# Square-root law of doping with defect compensation in phosphorus-doped a-Si:H

**The result under comment.** In hydrogenated amorphous silicon, threefold phosphorus turns into a fourfold donor while a negative dangling bond forms. At weak conversion

$$[\mathrm P_4^+]=\sqrt{K N_P},\qquad \eta\equiv\frac{[\mathrm P_4^+]}{N_P}=\sqrt{\frac{K}{N_P}} .$$

**Notation.** All densities are per volume of film.

- $N_P$ is the density of phosphorus atoms and $N_s$ that of silicon atoms.
- $x=[\mathrm P_4^+]$, $d=[\mathrm D^-]$ and $d_0=[\mathrm D^0]$, where D is a silicon atom with three bonds and one dangling orbital.
- $n$ is the net density of electrons in the bands and their tails, that is, electrons minus holes.
- $\mu$ is the electron chemical potential, measured from a fixed reference energy.

**Premises.**

1. Each phosphorus atom is either neutral and threefold, $\mathrm P_3^0$, or positive and fourfold, $\mathrm P_4^+$.
2. Each silicon atom is either neutral and fourfold, $\mathrm{Si}_4^0$, or a dangling-bond site $\mathrm D^0$ or $\mathrm D^-$.
3. The sites are independent: the free energy of converting one does not depend on the state of the others.
4. Bonds and electrons are in equilibrium at a temperature $T$ and fixed volume. Below $T$ the bonding is held fixed, so $x$ keeps its value from $T$.
5. Dangling bonds are dilute: $d+d_0\ll N_s$.
6. Compensation is nearly complete: $|n|\ll x$.
7. Conversion is weak: $x\ll N_P$.

Premises 1 to 5 give the law of mass action. Premises 6 and 7 turn it into the square root.

## Comment 1. On “phosphorus converts to a donor plus a dangling bond”

The reaction needs a silicon atom on its left side:

$$\mathrm P_3^0+\mathrm{Si}_4^0\;\rightleftharpoons\;\mathrm P_4^++\mathrm D^- . \tag{1}$$

Two counts confirm it.

*Bond ends.* The left side has $3+4=7$ and the right side has $4+3=7$. The bond end that phosphorus gains is the one that silicon loses.

*Valence electrons.* Assign one electron of each bond to each of its two atoms. Threefold phosphorus then holds three bonding electrons and a lone pair, five in all, which equals its valence and makes it neutral. Fourfold phosphorus holds four, one fewer than its valence, so its charge is $+1$. The negative dangling bond holds three bonding electrons and a pair in the dangling orbital, five in all, one more than the valence of silicon, so its charge is $-1$. Both sides of (1) hold nine electrons.

All electrons in these four species are paired, so each has a spin multiplicity of 1. The neutral $\mathrm D^0$ has one unpaired electron and a multiplicity of 2.

## Comment 2. On “mass action gives”

Mass action follows from minimising the free energy. Split reaction (1) into two halves that exchange an electron:

- $\mathrm P_3^0\to\mathrm P_4^+$ with an electron released to the reference energy, at a free-energy cost $g_P$;
- $\mathrm{Si}_4^0\to\mathrm D^-$ with an electron taken from the reference energy, at a cost $g_D$.

Each half also takes a bond end from the network or gives one to it. The free energy of that bond end enters $g_P$ and $g_D$ with opposite signs and drops out of their sum. Let $g_0$ be the cost of forming $\mathrm D^0$. Vibrational terms, spin multiplicities and the choice of which bond is missing are contained in $g_P$, $g_D$ and $g_0$.

What remains is the number of ways to choose the converted sites. In a volume $V$ it is

$$W=\frac{(VN_P)!}{(Vx)!\,(VN_P-Vx)!}\cdot\frac{(VN_s)!}{(Vd)!\,(Vd_0)!\,(Vm)!},\qquad m=N_s-d-d_0 .$$

For large numbers Stirling's formula $\ln M!\simeq M\ln M-M$ applies. The free energy per volume, up to a constant, becomes

$$\begin{aligned}F={}&x g_P+d g_D+d_0g_0+F_e(n)\\&+kT\left[x\ln x+(N_P-x)\ln(N_P-x)+d\ln d+d_0\ln d_0+m\ln m\right].\end{aligned}$$

Here $F_e(n)$ is the free energy of the electrons in bands and tails, with $dF_e/dn=\mu$. Charge neutrality fixes $n$:

$$x=d+n. \tag{2}$$

Hence $\partial n/\partial x=1$ and $\partial n/\partial d=-1$. Setting the derivatives of $F$ with respect to $x$ and $d$ to zero gives

$$g_P+\mu+kT\ln\frac{x}{N_P-x}=0, \tag{3}$$

$$g_D-\mu+kT\ln\frac{d}{m}=0. \tag{4}$$

In (3) the constants $+1$ and $-1$ from differentiating $x\ln x$ and $(N_P-x)\ln(N_P-x)$ cancel. The same happens in (4), since $\partial m/\partial d=-1$.

Add (3) and (4). The chemical potential cancels, and with $\Delta g=g_P+g_D$

$$\frac{x\,d}{(N_P-x)\,m}=e^{-\Delta g/kT}. \tag{5}$$

This is the law of mass action for (1). Its right side contains neither $\mu$ nor the density of band-tail states.

The stationary point is a minimum. The bracket in $F$ is strictly convex in $(x,d,d_0)$, and $F_e$ is convex because $\mu$ does not decrease with $n$ in a stable electron system. As $n$ is linear in $x$ and $d$, $F$ is strictly convex and has at most one stationary point.

## Comment 3. On the dimension of $K$

The right side of (5) is a pure number, whereas the $K$ under the square root must be a density. Premise 5 supplies the step: $m\simeq N_s$, so that

$$x\,d=K\,(N_P-x),\qquad K=N_s\,e^{-\Delta g/kT}. \tag{6}$$

The silicon density has been absorbed into $K$. At fixed $T$ and $N_s$ this $K$ is independent of $N_P$, which the square-root law requires.

## Comment 4. On neutral dangling bonds

Neutral dangling bonds carry no charge and are absent from (2). They enter (5) through $m$, and premise 5 removes them there. Their own density follows from $\partial F/\partial d_0=0$:

$$d_0=m\,e^{-g_0/kT}\simeq N_s\,e^{-g_0/kT}.$$

This does not depend on $N_P$. In this model, the dangling bonds added by doping are therefore the negative ones.

## Comment 5. On “with $[\mathrm P_4^+]=[\mathrm D^-]$”

This equality is not part of mass action. It is the neutrality condition (2) with $n$ dropped under premise 6. To see what $n$ does, keep it and apply premise 7 to (6). With $X=\sqrt{KN_P}$,

$$x\,(x-n)=X^2\quad\Longrightarrow\quad x=\frac n2+\sqrt{\frac{n^2}{4}+X^2}.$$

The positive root is taken because $x$ is a density. Put $u=n/(2X)$ and use $\ln\!\left(u+\sqrt{1+u^2}\right)=\operatorname{arsinh}u$:

$$x=X\,e^{\operatorname{arsinh}u},\qquad d=X\,e^{-\operatorname{arsinh}u}. \tag{7}$$

The quantity $\sqrt{KN_P}$ is thus the geometric mean of the donor and defect densities. For $n>0$ the donors lie above it and the defects below it. To first order in $n$ the two shifts are $+n/2$ and $-n/2$. For $|n|\ll X$ both densities reduce to $X$.

The same relation separates two efficiencies. The efficiency $\eta=x/N_P$ counts ionised donors. The net electrons per phosphorus atom are $n/N_P=(x-d)/N_P$, which premise 6 makes much smaller than $\eta$.

## Comment 6. On “at weak conversion”

Set $d=x$ in (6), but keep the phosphorus that has been used up:

$$x^2+Kx-KN_P=0.$$

Divide by $N_P^2$ and define $\kappa=K/N_P$. The positive root is

$$\eta=\frac{-\kappa+\sqrt{\kappa^2+4\kappa}}{2}. \tag{8}$$

Expansion for small $\kappa$ gives

$$\eta=\sqrt\kappa-\frac{\kappa}{2}+\dots$$

The leading term is the square-root law:

$$\boxed{\;[\mathrm P_4^+]=\sqrt{KN_P},\qquad \eta=\sqrt{K/N_P}\;} \tag{9}$$

The error can be read off without a series. Equation (8) solves $\eta^2=\kappa(1-\eta)$, hence

$$\frac{\sqrt\kappa}{\eta}=\frac{1}{\sqrt{1-\eta}}. \tag{10}$$

The square-root law overestimates the efficiency by this factor, which tends to 1 as $\eta\to0$. Weak conversion therefore means $K\ll N_P$. In the opposite limit $K\gg N_P$, (8) gives $\eta\to1$, and the donor density becomes proportional to $N_P$.

## Comment 7. On the exponent $-1/2$

The logarithmic slope shows how the exponent is approached. Take the logarithm of $\eta^2=\kappa(1-\eta)$ and differentiate:

$$2\,d\ln\eta=d\ln\kappa-\frac{\eta}{1-\eta}\,d\ln\eta .$$

At fixed $K$, $d\ln\kappa=-d\ln N_P$. Solving for the slope gives

$$\frac{d\ln\eta}{d\ln N_P}=-\frac{1-\eta}{2-\eta}. \tag{11}$$

The slope is $-1/2$ in the limit $\eta\to0$ and rises to $0$ as $\eta\to1$. For $\eta$ between 0 and 1 the efficiency falls less steeply than the square-root law.

The two curves run together at large $N_P/K$ and separate towards small $N_P/K$, where the quadratic solution levels off near complete conversion while the square-root law rises past it. Plotted is the efficiency $\eta$ from (8) and from (9) against $N_P/K$, the only parameter on which it depends when $d=x$. At $N_P=K$ the square-root law already gives $\eta=1$, whereas (8) gives 0.618.

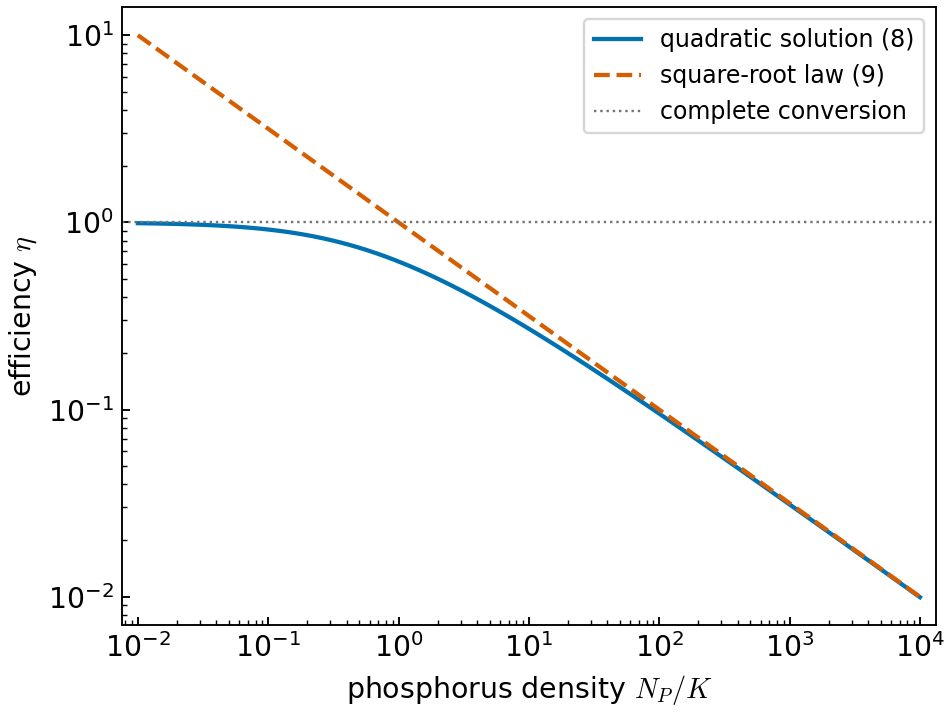

## Comment 8. On why the efficiency falls at all

Equation (3) seems to contradict the result. It ties the converted fraction to $\mu$ and $T$, with no explicit $N_P$:

$$\frac{x}{N_P-x}=e^{-(g_P+\mu)/kT}.$$

At fixed $\mu$ the efficiency would not depend on $N_P$. The fall comes from a rise in $\mu$. Insert $d=\sqrt{KN_P}$ and $m\simeq N_s$ into (4), and use $K=N_se^{-\Delta g/kT}$:

$$\mu=g_D+kT\ln\frac{\sqrt{KN_P}}{N_s}=\frac{g_D-g_P}{2}+\frac{kT}{2}\ln\frac{N_P}{N_s}. \tag{12}$$

A tenfold increase in $N_P$ raises $\mu$ by $\tfrac12kT\ln 10$. The higher $\mu$ makes it costlier to release an electron from phosphorus and cheaper to place one on a dangling bond. At weak conversion it multiplies the converted fraction by $10^{-1/2}$ through (3). Through (4) it multiplies the defect density by $10^{1/2}$. Ten times more phosphorus at $10^{-1/2}$ of the efficiency gives $10^{1/2}$ times more donors, which matches the defects and keeps the film neutral.

## Comment 9. On the temperature dependence

Write $\Delta g=\Delta u-T\Delta s$, with $\Delta u$ and $\Delta s$ the energy and entropy of reaction (1), both taken as independent of $T$. From (9), at fixed $N_P$ and $N_s$,

$$\frac{d\ln x}{d(1/kT)}=-\frac{\Delta u}{2}.$$

The donor density is activated with half the reaction energy, because one reaction produces two species whose densities are equal. The temperature changes the prefactor of (9) and leaves its exponent at $-1/2$.

## Comment 10. On replacing $N_P$ by the gas ratio

The phosphine-to-silane ratio $r$ refers to the gas, while $N_P$ refers to the film. Define the incorporation factor $s$ by

$$\frac{N_P}{N_s}=s\,r .$$

Then $N_s$ cancels from $\kappa$:

$$\kappa=\frac{K}{N_P}=\frac{e^{-\Delta g/kT}}{s\,r},\qquad \eta\simeq\frac{e^{-\Delta g/2kT}}{\sqrt{s\,r}}. \tag{13}$$

The efficiency can thus be found without the silicon density, which is needed for the absolute densities. If $s$ does not depend on $r$, the efficiency falls as $r^{-1/2}$. If $s\propto r^{a}$, then $N_P\propto r^{1+a}$ and the efficiency varies as $r^{-(1+a)/2}$.

## Comment 11. A numerical illustration

Consider a model film grown at a phosphine-to-silane ratio $r=$ 10⁻⁵. Its parameters are assumed:

| Assumed parameter | Value |
|---|---|
| incorporation factor $s$ | 1 |
| silicon density $N_s$ | 5 × 10²² cm⁻³ |
| equilibration temperature $T$ | 400 K |
| reaction free energy $\Delta g$ at $T$ | 0.6 eV |

Net band and tail electrons are neglected under premise 6. The steps are:

1. The phosphorus density is $N_P=s\,r\,N_s=$ 5.00 × 10¹⁷ cm⁻³.
2. The reaction constant is $K=N_se^{-\Delta g/kT}=$ 1.38 × 10¹⁵ cm⁻³, so $\kappa=K/N_P=$ 0.00276.
3. The square-root law (9) gives $[\mathrm P_4^+]=[\mathrm D^-]=$ 2.63 × 10¹⁶ cm⁻³ and $\eta=$ 5.25 %.
4. The quadratic solution (8) gives 2.56 × 10¹⁶ cm⁻³ and $\eta=$ 5.11 %. The square-root law is too high by 2.7 %, in agreement with (10).
5. The local exponent from (11) is −0.487.
6. The negative dangling bonds occupy a fraction 5.1 × 10⁻⁷ of the silicon sites, consistent with their part in premise 5.

Raising the gas ratio tenfold at the same $s$, $T$ and $\Delta g$ multiplies the donor density by 3.22 according to (8), against 3.16 from the square-root law. The efficiency drops to 1.65 %, and by (12) the chemical potential at $T$ rises by 39.7 meV. These values belong to the assumed model film.